# How does the SRH lifetime depend on injection, and which limit sets the A coefficient of an InGaN quantum well?

**Question.** I am modelling trap-assisted recombination in an InGaN quantum well with a single Shockley–Read–Hall (SRH) level. At low injection I would use the minority-carrier lifetime, but at LED operating density electrons and holes are injected in large, equal numbers. How does the lifetime get from one limit to the other? Can it go down as well as up? And what should I put into the term $A\,\Delta n$ of the recombination rate?

---

## Answer

For equal excess densities $\Delta n=\Delta p$ the lifetime is

$$
\tau(\Delta n)=\frac{\tau_{p0}(n_0+n_1+\Delta n)+\tau_{n0}(p_0+p_1+\Delta n)}{n_0+p_0+\Delta n}.
$$

It moves monotonically from its low-injection value to $\tau_{n0}+\tau_{p0}$. It rises if

$$
K=\tau_{n0}(n_0-p_1)+\tau_{p0}(p_0-n_1)
$$

is positive, falls if $K$ is negative, and is constant if $K=0$. In the high-injection limit, $A=1/(\tau_{n0}+\tau_{p0})$. The derivation follows.

### Premises and conventions

1. There is one kind of trap, with density $N_T$ and two charge states that differ by one electron. A fraction $f$ of the traps holds the electron.
2. Densities are uniform. For a quantum well, $n$ and $p$ are sheet densities divided by the well width.
3. Capture is linear in the free-carrier density, with coefficients $c_n$ and $c_p$. These coefficients and the emission rates $e_n$ and $e_p$ per trap do not change with injection.
4. At thermal equilibrium, marked by the index 0, detailed balance holds for each band separately.
5. Under injection the trap occupation is in steady state.
6. The excess densities are equal: $n=n_0+\Delta n$ and $p=p_0+\Delta n$, with $\Delta n>0$. Step 6 gives the condition for this.

The lifetime is defined by $\tau=\Delta n/U$, where $U$ is the net trap-assisted recombination rate per volume. Correspondingly, $A=U/\Delta n=1/\tau$.

### Step 1: emission rates from detailed balance

Per trap, electrons are captured at the rate $c_n n(1-f)$ and emitted at the rate $e_n f$. At equilibrium these are equal, so

$$
e_n=c_n n_1,\qquad n_1=n_0\,\frac{1-f_0}{f_0}.
$$

Holes are captured by filled traps at the rate $c_p p f$ and emitted by empty ones at the rate $e_p(1-f)$. Hence

$$
e_p=c_p p_1,\qquad p_1=p_0\,\frac{f_0}{1-f_0}.
$$

Multiplying the two definitions gives

$$
n_1p_1=n_0p_0 .
$$

### Step 2: steady-state occupation and rate

The net capture rates per volume are

$$
U_n=c_nN_T\,[n(1-f)-n_1f],\qquad
U_p=c_pN_T\,[pf-p_1(1-f)].
$$

In steady state a trap gains electrons as fast as it gains holes, so $U_n=U_p=U$. This equation is linear in $f$, and its solution is

$$
f=\frac{c_nn+c_pp_1}{D},\qquad
1-f=\frac{c_nn_1+c_pp}{D},\qquad
D=c_n(n+n_1)+c_p(p+p_1).
$$

Insert this into $U_n$. The terms $c_n n n_1$ cancel:

$$
n(1-f)-n_1f=\frac{n(c_nn_1+c_pp)-n_1(c_nn+c_pp_1)}{D}
=\frac{c_p(np-n_1p_1)}{D}.
$$

Now define the capture lifetimes

$$
\tau_{n0}=\frac{1}{c_nN_T},\qquad \tau_{p0}=\frac{1}{c_pN_T}.
$$

Dividing numerator and denominator of $U$ by $c_nc_pN_T$, and using $n_1p_1=n_0p_0$, gives

$$
U=\frac{np-n_0p_0}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)} .
$$

### Step 3: equal excess densities

With $n=n_0+\Delta n$ and $p=p_0+\Delta n$,

$$
np-n_0p_0=\Delta n\,(n_0+p_0+\Delta n).
$$

One factor $\Delta n$ cancels in $\tau=\Delta n/U$, which leaves the formula at the top of this answer.

### Step 4: monotonicity and the two limits

Compare the numerator of $\tau$ with $(\tau_{n0}+\tau_{p0})(n_0+p_0+\Delta n)$. The terms with $\tau_{n0}$ differ by $\tau_{n0}(n_0-p_1)$, and those with $\tau_{p0}$ differ by $\tau_{p0}(p_0-n_1)$. Their sum is $K$, so

$$
\boxed{\;\tau(\Delta n)=\tau_{n0}+\tau_{p0}-\frac{K}{n_0+p_0+\Delta n}\;}
$$

Differentiation gives

$$
\frac{d\tau}{d\Delta n}=\frac{K}{(n_0+p_0+\Delta n)^2}.
$$

The denominator is positive and $K$ does not contain $\Delta n$. The slope therefore keeps one sign at every injection level.

**High injection.** As $\Delta n\to\infty$, the last term of the boxed formula vanishes and

$$
\tau_\infty=\tau_{n0}+\tau_{p0}.
$$

The occupation explains the sum. In this limit $f\to\tau_{p0}/(\tau_{n0}+\tau_{p0})$, and emission drops out relative to capture. Electron capture then proceeds at the rate

$$
\frac{\Delta n\,(1-f)}{\tau_{n0}}=\frac{\Delta n}{\tau_{n0}+\tau_{p0}} .
$$

**Low injection.** As $\Delta n\to0$,

$$
\tau_L=\frac{\tau_{p0}(n_0+n_1)+\tau_{n0}(p_0+p_1)}{n_0+p_0}.
$$

Hold $n_1$ and $p_1$ fixed and raise the p-type doping. Then $n_0=n_1p_1/p_0$ goes to zero, the term $\tau_{n0}p_0$ dominates the numerator, and $\tau_L\to\tau_{n0}$. This is the deep-level result for p-type material: $p_0$ is large compared with $n_0$ and $p_1$, and $\tau_{n0}p_0$ is large compared with $\tau_{p0}(n_0+n_1)$. Exchanging the roles of electrons and holes gives $\tau_L\to\tau_{p0}$ for n-type material.

**Between the limits.** Eliminating $K$ in favour of $\tau_L$ gives a weighted mean:

$$
\tau(\Delta n)=\frac{(n_0+p_0)\,\tau_L+\Delta n\,\tau_\infty}{n_0+p_0+\Delta n}.
$$

The lifetime is halfway between its limits at $\Delta n=n_0+p_0$, whatever the trap level.

### Step 5: when does it rise, and when does it fall?

The four densities in $K$ are tied together by $n_1=n_0p_0/p_1$. Therefore

$$
p_0-n_1=\frac{p_0}{p_1}(p_1-n_0),
$$

and $K$ factorises:

$$
K=\frac{(n_0-p_1)(\tau_{n0}p_1-\tau_{p0}p_0)}{p_1}.
$$

It vanishes at $p_1=n_0$ and at $p_1=p_0\tau_{p0}/\tau_{n0}$. If $p_1$ lies strictly between these two values, the factors have the same sign and the lifetime rises with injection. If $p_1$ lies outside that interval, the lifetime falls. So yes, it can go down.

### Step 6: when are equal excess densities consistent?

Let the dopant charge be fixed and let injection leave the well's net charge unchanged. Extra electrons on traps must then be balanced by extra holes:

$$
\Delta p-\Delta n=N_T(f-f_0).
$$

Evaluate $f$ from Step 2 with equal excess densities. The numerator of $f-f_0$ is linear in $\Delta n$ and vanishes at equilibrium, so

$$
f-f_0=\Delta n\,
\frac{\tau_{p0}(1-f_0)-\tau_{n0}f_0}
{\tau_{p0}(n_0+n_1+\Delta n)+\tau_{n0}(p_0+p_1+\Delta n)} .
$$

The denominator grows with $\Delta n$. The relative mismatch implied by this occupation therefore obeys

$$
\frac{N_T|f-f_0|}{\Delta n}\le
\delta=\frac{N_T\,|\tau_{p0}(1-f_0)-\tau_{n0}f_0|}
{\tau_{p0}(n_0+n_1)+\tau_{n0}(p_0+p_1)} .
$$

Premise 6 is self-consistent at all injection levels when $\delta\ll1$.

### Numerical illustration: a model InGaN quantum well

Take a model well at 300 K with these assumed parameters:

- equilibrium electron density $n_0=$ 10¹⁷ cm⁻³ from background doping
- capture lifetimes $\tau_{n0}=$ 40 ns and $\tau_{p0}=$ 60 ns
- trap density $N_T=$ 10¹⁵ cm⁻³
- effective gap between the electron and hole subband edges $E_g=$ 2.7 eV
- trap level $E_d=$ 1.2 eV below the electron subband edge
- effective densities of states $N_c=$ 7 × 10¹⁸ cm⁻³ and $N_v=$ 5 × 10¹⁹ cm⁻³

The model uses Boltzmann statistics at equilibrium. The degeneracy factor of the trap is absorbed in its level, so that $(1-f_0)/f_0=\exp[(E_t-E_F)/k_BT]$, with $E_t$ the trap level and $E_F$ the Fermi level. Step 1 then gives

$$
n_1=N_c\,e^{-E_d/k_BT},\qquad
p_1=N_v\,e^{-(E_g-E_d)/k_BT},\qquad
p_0=\frac{n_1p_1}{n_0}.
$$

The results are $n_1=$ 0.049 cm⁻³ and $p_1=$ 3.2 × 10⁻⁶ cm⁻³, both far below $n_0$. Here $p_1$ lies between $p_0\tau_{p0}/\tau_{n0}$ and $n_0$, so by Step 5 the lifetime rises and $A$ falls with injection. The mismatch bound is $\delta=$ 0.67 %, so equal excess densities are a consistent choice.

The lifetime rises with injection for the model trap level, $E_d=$ 1.2 eV, but falls for a level close to the hole subband edge. The plot shows $\tau$ against $\Delta n$ for these two levels, with $n_0=$ 10¹⁷ cm⁻³, $\tau_{n0}=$ 40 ns, $\tau_{p0}=$ 60 ns and all other parameters of the model well held fixed. Both curves approach $\tau_{n0}+\tau_{p0}$ at high injection, and both are halfway between their limits near $\Delta n=n_0$.

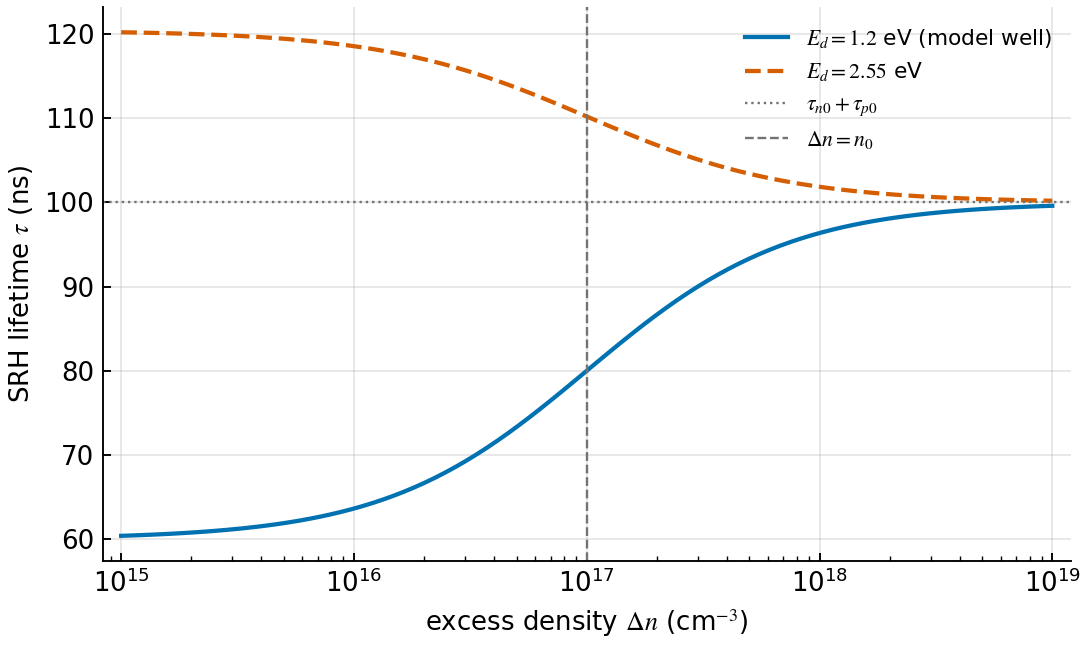

Let the operating point be $\Delta n=$ 5 × 10¹⁸ cm⁻³. The lifetime formula gives, there and at two lower densities:

| $\Delta n$ (cm⁻³) | $\tau$ (ns) | $A=1/\tau$ (s⁻¹) |
|---|---|---|
| 10¹⁵ | 60.4 | 1.66 × 10⁷ |
| 10¹⁷ | 80.0 | 1.25 × 10⁷ |
| 5 × 10¹⁸ | 99.2 | 1.01 × 10⁷ |

In the middle row $\Delta n=n_0$, and the lifetime is halfway between its limits, as Step 4 requires. At the operating point, $\tau$ is below $\tau_{n0}+\tau_{p0}=$ 100 ns by 0.78 %. Using the low-injection lifetime of 60.0 ns there would overstate $A$ by a factor of 1.65.

For this model well, the value to put into $A\,\Delta n$ at operating density is therefore

$$
A\simeq\frac{1}{\tau_{n0}+\tau_{p0}},
$$

which is 1.00 × 10⁷ s⁻¹.